# Congruently evaporating composition of a regular alloy

A binary film held in vacuum evaporates congruently when the atoms leaving it have the same composition as the film. For a regular solution of components A and B with interaction parameter $W\neq 0$, this occurs at

$$x_{\mathrm c}=\frac12+\frac{RT\ln v_0}{2W},\qquad v_0=\frac{P_A}{P_B}\sqrt{\frac{M_B}{M_A}},$$

provided that $\lvert\ln v_0\rvert<\lvert W\rvert/RT$. The remaining film moves toward $x_{\mathrm c}$ if $W<0$ and away from it if $W>0$.

## Premises and conventions

- $x$ is the atomic fraction of A in the film, and $1-x$ that of B. Compositions lie in $0<x<1$, so the pure components are excluded.
- The film is a regular solution. Its excess Gibbs energy per mole of atoms is $G^{\mathrm E}=Wx(1-x)$, with $W$ independent of composition. Negative $W$ favours mixing.
- $P_A$ and $P_B$ are the equilibrium vapour pressures of the pure components at the film temperature $T$, each in the crystal structure of the film. $M_A$ and $M_B$ are the atomic masses.
- The vapour is ideal and monatomic. No evaporated atom returns.
- An arriving atom sticks with probability $s$, which is the same for A and B.
- $T$ and the evaporating area $S$ are constant. Diffusion keeps the film uniform, and its surface stays in local equilibrium with the film.
- The film is a single phase. For this we take $W\le 2RT$. The molar Gibbs energy of mixing then has the curvature

$$\frac{d^2G_{\mathrm{mix}}}{dx^2}=\frac{RT}{x(1-x)}-2W\ \ge\ 4RT-2W\ \ge\ 0,$$

because $x(1-x)\le 1/4$. A convex curve gives no separation into two solutions of this model.

## Step 1: activity coefficients

For $n_A$ and $n_B$ moles, the total excess Gibbs energy is $Wn_An_B/(n_A+n_B)$. Its derivative with respect to $n_A$ at fixed $n_B$ is the excess chemical potential of A:

$$RT\ln\gamma_A=\frac{Wn_B}{n_A+n_B}-\frac{Wn_An_B}{(n_A+n_B)^2}=W(1-x)^2.$$

Exchanging the components gives $RT\ln\gamma_B=Wx^2$. The equilibrium partial pressures over the film are therefore

$$p_A=x\gamma_AP_A,\qquad p_B=(1-x)\gamma_BP_B.$$

## Step 2: fluxes into vacuum

Consider first a film in equilibrium with its vapour. Component $i$ has number density $p_i/k_{\mathrm B}T$ and a Maxwell distribution of the velocity $u$ normal to the surface. Its impingement rate per area is

$$\frac{p_i}{k_{\mathrm B}T}\sqrt{\frac{M_i}{2\pi k_{\mathrm B}T}}\int_0^\infty u\,e^{-M_iu^2/2k_{\mathrm B}T}\,du=\frac{p_i}{\sqrt{2\pi M_ik_{\mathrm B}T}}.$$

In equilibrium the emission of each component balances the fraction $s$ of this rate that sticks. Emission is set by the film and its temperature, so it stays the same when the vapour is removed:

$$J_i=\frac{s\,p_i}{\sqrt{2\pi M_ik_{\mathrm B}T}}.$$

Write $J_A=xk_A$ and $J_B=(1-x)k_B$. The coefficients $k_A$ and $k_B$ are the fluxes per unit atomic fraction. In their ratio $v$, the sticking probability and the common factors cancel:

$$v(x)=\frac{k_A}{k_B}=\frac{P_A}{P_B}\sqrt{\frac{M_B}{M_A}}\,\frac{\gamma_A}{\gamma_B}.$$

Since $(1-x)^2-x^2=1-2x$, the activity coefficients from Step 1 give

$$\ln v(x)=\ln v_0+\frac{W}{RT}(1-2x).$$

## Step 3: the congruent composition

Congruence requires $J_A/J_B=x/(1-x)$, which means $v=1$. Setting $\ln v=0$ gives

$$1-2x_{\mathrm c}=-\frac{RT\ln v_0}{W},\qquad x_{\mathrm c}=\frac12+\frac{RT\ln v_0}{2W}.$$

The equation is linear in $x$, so there is one solution. It lies between 0 and 1 precisely when $\lvert 1-2x_{\mathrm c}\rvert<1$, or

$$\lvert\ln v_0\rvert<\frac{\lvert W\rvert}{RT}.$$

If this condition fails, the interaction term in $\ln v$ is smaller in magnitude than $\ln v_0$ at every $0<x<1$. Then $\ln v$ keeps the sign of $\ln v_0$, and the same component is lost preferentially at every composition.

The mass factor separates this result from the composition at which a film and its *equilibrium* vapour agree. That case requires $\gamma_AP_A=\gamma_BP_B$, which replaces $v_0$ by $P_A/P_B$. Free evaporation shifts the composition by $RT\ln(M_B/M_A)/(4W)$.

## Step 4: the direction of drift

Let the film contain $N=N_A+N_B$ atoms. With $dN_i/dt=-SJ_i$ and $x=N_A/N$,

$$\frac{dx}{dt}=\frac1N\left(\frac{dN_A}{dt}-x\frac{dN}{dt}\right)=-\frac SN\,x(1-x)\,k_B\,(v-1).$$

Subtracting $\ln v(x_{\mathrm c})=0$ from $\ln v(x)$ gives

$$\ln v(x)=\frac{2W}{RT}(x_{\mathrm c}-x).$$

Take a film richer in A than $x_{\mathrm c}$. For $W<0$, $v>1$: A leaves preferentially and $x$ falls toward $x_{\mathrm c}$. For $W>0$, $v<1$ and $x$ rises away from it. On the other side of $x_{\mathrm c}$, both signs reverse. Negative $W$ thus makes the congruent composition attracting, and positive $W$ makes it repelling.

To relate drift to material loss, divide $dx/dt$ by $d\ln N/dt=-(S/N)[xk_A+(1-x)k_B]$:

$$\frac{dx}{d\ln N}=\frac{x(1-x)(v-1)}{1+x(v-1)}.$$

Close to $x_{\mathrm c}$, expansion to first order in $x-x_{\mathrm c}$ gives

$$x-x_{\mathrm c}\propto N^q,\qquad q=-\frac{2W}{RT}x_{\mathrm c}(1-x_{\mathrm c}).$$

For $W<0$ the exponent is positive, so the deviation shrinks as the film is consumed.

Between two compositions with no congruent point in between, integration gives the fraction of atoms left:

$$\frac{N_1}{N_0}=\exp\int_{x_0}^{x_1}\frac{1+x(v-1)}{x(1-x)(v-1)}\,dx.$$

## Numerical illustration: a model Au-Cu film

Let A be gold and B be copper, with atomic masses 196.97 amu and 63.55 amu. The film is held at 1100 K. The assumed interaction parameter is $W=$ −24 kJ/mol. The assumed pure-component pressures are $P_A=$ 2 × 10⁻⁶ Pa and $P_B=$ 6 × 10⁻⁵ Pa. The results belong to this model.

For comparison, a second film replaces copper by a hypothetical metal B′. It has the same atomic mass and the same $W$, but an assumed vapour pressure of 6 × 10⁻⁶ Pa. Both films start at $x=$ 0.5.

| Quantity | Model Au-Cu | Model Au-B′ |
|---|---:|---:|
| $\ln v_0$ | −3.97 | −1.66 |
| $W/RT$ | −2.62 | −2.62 |
| $x$ from the formula | 1.26 | 0.817 |
| Congruent composition exists | no | yes |
| Fraction of atoms left at $x=$ 0.75 | 0.636 | 0.274 |

**Model Au-Cu.** The formula returns a value above 1, so there is no congruent composition. Even in the limit $x\to1$, the relative volatility $v$ is 0.261, still below 1. Copper is lost preferentially throughout, and the residue becomes steadily richer in gold. At these pressures, a congruent composition would require a negative $W$ of magnitude greater than 36.3 kJ/mol.

**Model Au-B′.** The smaller difference in volatility satisfies the existence condition. The residue moves toward $x_{\mathrm c}=$ 0.817, and close to that composition its deviation scales as $N^q$ with $q=$ 0.784. Omitting the mass factor would give 0.709 instead, the composition at which film and equilibrium vapour agree.

At what film composition, if any, do gold and its partner evaporate at equal rates per unit atomic fraction? The plot shows $\ln v$ against $x$ for both model films at 1100 K, with $W=$ −24 kJ/mol and the pure-component pressures assumed above. The two lines are parallel, but only that of Au-B′ reaches $\ln v=0$, at $x_{\mathrm c}=$ 0.817; that of Au-Cu stays below zero at every composition.

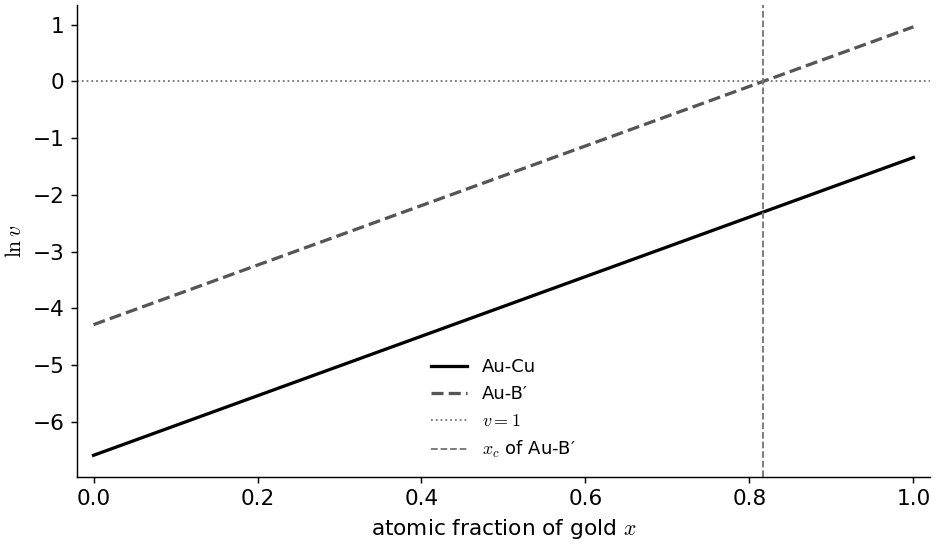

A negative interaction parameter therefore does not by itself provide a congruent composition. It must also outweigh the volatility difference, as expressed by $\lvert W\rvert>RT\lvert\ln v_0\rvert$.